Apparent anode efficiency above unity from cuprous dissolution

1. Conventions and premises

Setting: a copper anode in acetonitrile-water sulfate. Its compartment is separated from the cathode by a barrier that passes no copper.

Symbols:
- Q > 0: anodic charge passed through the external circuit.
- e > 0: elementary charge. m: mass of one copper atom.
- N: net number of atoms the anode has lost at the end of the run.
- N₁, N₂: numbers of these atoms in solution as Cu(I) and as Cu(II).
- x = N₁/N: atom fraction lost as Cu(I), 0 ≤ x ≤ 1.
- Δm = mN: mass loss, counted positive.
- Δm₂: mass loss computed from Q with two electrons per atom.
- η = Δm/Δm₂: apparent anode efficiency. η = 1 is the two-electron Faraday value.

Cu(I) and Cu(II) include complexed ions. Binding a neutral ligand or a sulfate ion leaves the oxidation state of copper unchanged, so it does not enter the electron count.

Premises:
P1. Every atom lost is in solution as Cu(I) or Cu(II). No metal grains fall off, and no oxide or salt film forms.
P2. All of Q comes from copper changing its oxidation state. Solvent, ligand and anions are not oxidised, and no net charge is stored in the double layer.
P3. No oxidant is supplied from outside. The solution starts free of dissolved oxygen and of copper ions.
P4. x is counted after any reaction among Cu, Cu(I) and Cu(II) has run. Copper that returns to the anode as adherent metal is not lost. This is the sense of "leaves permanently".

2. Copper balance and electron balance

The steps permitted by the premises are:

(a) Cu → Cu⁺ + e⁻
(b) Cu⁺ → Cu²⁺ + e⁻
(c) Cu → Cu²⁺ + 2e⁻
(d) 2Cu⁺ → Cu + Cu²⁺

Each may also run backwards. Let nₑ be the net number of electrons delivered to the external circuit. Consider the quantity

B = N₁ + 2N₂ − nₑ.

Its change in each step:

(a) 1 + 0 − 1 = 0
(b) −1 + 2 − 1 = 0
(c) 0 + 2 − 2 = 0
(d) −2 + 2 − 0 = 0

A reversed step changes the signs, and the sum stays zero. B starts at zero, so it remains zero. With nₑ = Q/e:

N₁ + 2N₂ = Q/e   (1)

Copper atoms are conserved too:

N₁ + N₂ = N   (2)

Equations (1) and (2) hold for any order and any mixture of steps (a) to (d).

3. The mass-loss ratio

By the definition of x and by (2):

N₁ = xN,  N₂ = (1 − x)N.

Insert these in (1):

xN + 2(1 − x)N = Q/e
(2 − x)N = Q/e.

The mean number of electrons per lost atom is therefore 2 − x. Since x ≤ 1, this number is at least 1, and division is allowed:

N = Q/[e(2 − x)]
Δm = mQ/[e(2 − x)]   (3)

The two-electron value is (3) with x = 0:

Δm₂ = mQ/(2e).

In molar form this is MQ/(2F), because M = mN_A and F = eN_A, with N_A the Avogadro constant. Divide:

η = Δm/Δm₂ = 2/(2 − x)   (4)

The charge, the atomic mass and the duration cancel.

Limits and slope:
- x = 0 gives η = 1.
- x = 1 gives η = 2.
- dη/dx = 2/(2 − x)² > 0, so η rises steadily between these ends.

Under P1 to P4, then, 1 ≤ η ≤ 2. A value outside this interval contradicts at least one premise. Charge is conserved throughout: η exceeds 1 because its denominator assigns two electrons to atoms that delivered fewer.

Solving (4) for x:

x = 2 − 2/η   (5)

A weighed mass loss and a measured charge thus give the cuprous fraction, if the premises hold.

4. Atom fraction and charge fraction

Let y be the share of Q that belongs to the atoms ending as Cu(I), one electron each:

y = eN₁/Q = xN/[(2 − x)N] = x/(2 − x).

Then

1 + y = (2 − x + x)/(2 − x) = 2/(2 − x) = η   (6)

The excess over unity equals the charge fraction y. Using the atom fraction in its place gives 1 + x, which is wrong by

(1 + x) − 2/(2 − x) = x(1 − x)/(2 − x).

This difference vanishes at x = 0 and x = 1 and is positive between them.

The correct efficiency η = 2/(2 − x) is compared with the mistaken form 1 + x in the figure, over the full range of the atom fraction x. The two agree at both ends, and between them the straight line of the mistaken form lies above the curve of the correct one.

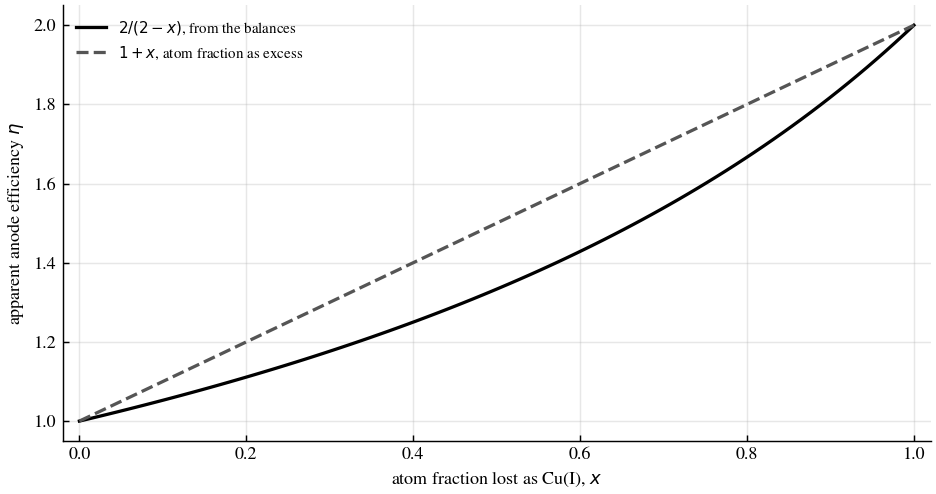

5. A cuprous fraction that drifts during the run

Let ξ be the fraction of atoms leaving as Cu(I) at a given moment. For this section the current is anodic throughout and the ions do not react after leaving. For a charge increment dQ:

(2 − ξ) dN = dQ/e.

Integrate over the run:

2N − ∫ξ dN = Q/e.

The final atom fraction is x = (1/N)∫ξ dN, so again (2 − x)N = Q/e. Equation (4) holds with the atom-weighted mean of ξ.

The charge-weighted mean ⟨ξ⟩ = (1/Q)∫ξ dQ plays a different part. From dN = dQ/[e(2 − ξ)]:

η = ⟨2/(2 − ξ)⟩.

The function 2/(2 − ξ) has second derivative 4/(2 − ξ)³ > 0 and is convex. Jensen's inequality then gives

η ≥ 2/(2 − ⟨ξ⟩).

Inserting the charge-weighted mean in (4) therefore cannot overestimate η, and it underestimates η if ξ varies over the charge passed.

6. Why the net fraction counts

Suppose N′ atoms first leave electrochemically, a fraction w of them as Cu(I). The charge is Q = eN′(2 − w). A reaction without external current follows. Two cases:

Case A: disproportionation. A fraction r of the Cu(I) reacts by step (d), and the metal adheres to the anode. Two Cu(I) return one atom, so

N = N′(1 − rw/2)
η = 2eN/Q = (2 − rw)/(2 − w).

For r = 1, η = 1 for every w. Full return of this kind removes the excess, although Cu(I) was the first product.

Case B: attack by Cu(II). A fraction u of the Cu(II) reacts with the anode by the reverse of (d). Each such ion removes one more atom, so

N = N′[1 + u(1 − w)]
η = 2[1 + u(1 − w)]/(2 − w).

For u = 1, η = 2(2 − w)/(2 − w) = 2 for every w.

Both cases agree with (4) once the net fraction is used:

Case A: x = w(1 − r)/(1 − rw/2)
Case B: x = [w + 2u(1 − w)]/[1 + u(1 − w)]

In case B the attacking Cu(II) came from the anode itself, so its electrons are already in Q. Cu(II) supplied from outside would add mass loss without adding charge, and P3 excludes it.

7. The fraction set by equilibrium

Let the solution now reach equilibrium with the remaining copper. Further premises: constant temperature and pressure, a uniform solution, pure metal at unit activity, ideal solutes with standard concentration c°, mononuclear complexes, and fixed free-ligand concentrations.

For Cu + Cu²⁺ ⇌ 2Cu⁺ the law of mass action reads

K = [Cu⁺]²/([Cu²⁺]c°).

Let c₁ and c₂ be the total concentrations of Cu(I) and Cu(II), complexes included. Write c₁ = α₁[Cu⁺] and c₂ = α₂[Cu²⁺]. Then

c₁²/(c₂c°) = Kα₁²/α₂ = K′.

Let c = c₁ + c₂, so that c₁ = xc and c₂ = (1 − x)c. With κ = K′c°/c:

x²/(1 − x) = κ   (7)

The left side rises continuously from 0 to infinity as x goes from 0 to 1, so there is one root for each κ > 0. From x² + κx − κ = 0, the positive root is

x = [√(κ² + 4κ) − κ]/2 = 2/(1 + s),  s = √(1 + 4/κ).

Then 2 − x = 2s/(1 + s), and (4) becomes

η = (1 + s)/s = 1 + √[κ/(κ + 4)]   (8)

Since κ/(κ + 4) = 1 − 4/(κ + 4), η rises with κ, from 1 as κ → 0 to 2 as κ → ∞.

Role of the ligand: if acetonitrile, L, binds Cu(I) with cumulative constants βⱼ and no other ligand binds it, then

α₁ = 1 + Σⱼ βⱼ[L]ʲ.

At fixed K, α₂ and c, κ grows as α₁². Stronger binding of Cu(I) therefore raises x and η.

The case x = 1 is the limit κ → ∞. For finite κ, (7) gives 1 − x = x²/κ < 1/κ, which bounds the remaining Cu(II) fraction.

8. Numerical illustration: x = 1

Given: a copper anode in acetonitrile-water sulfate, x = 1, current 0.25 A for 7200 s, atomic mass 63.546 amu. P1 to P4 hold.

Charge:
Q = It = 1800 C.

Two-electron mass loss:
Δm₂ = mQ/(2e) = 0.593 g.

Mass loss from (3), with 2 − x = 1:
Δm = mQ/e = 1.19 g.

Apparent efficiency:
η = Δm/Δm₂ = 2/(2 − 1) = 2, that is 200 %.

Electron check: the anode loses N = Δm/m = 1.12 × 10²² atoms. At one electron each they deliver eN = 1800 C, the charge passed. Two electrons each would require 3600 C, twice that charge. The apparent efficiency is therefore twice the two-electron value, with every electron accounted for.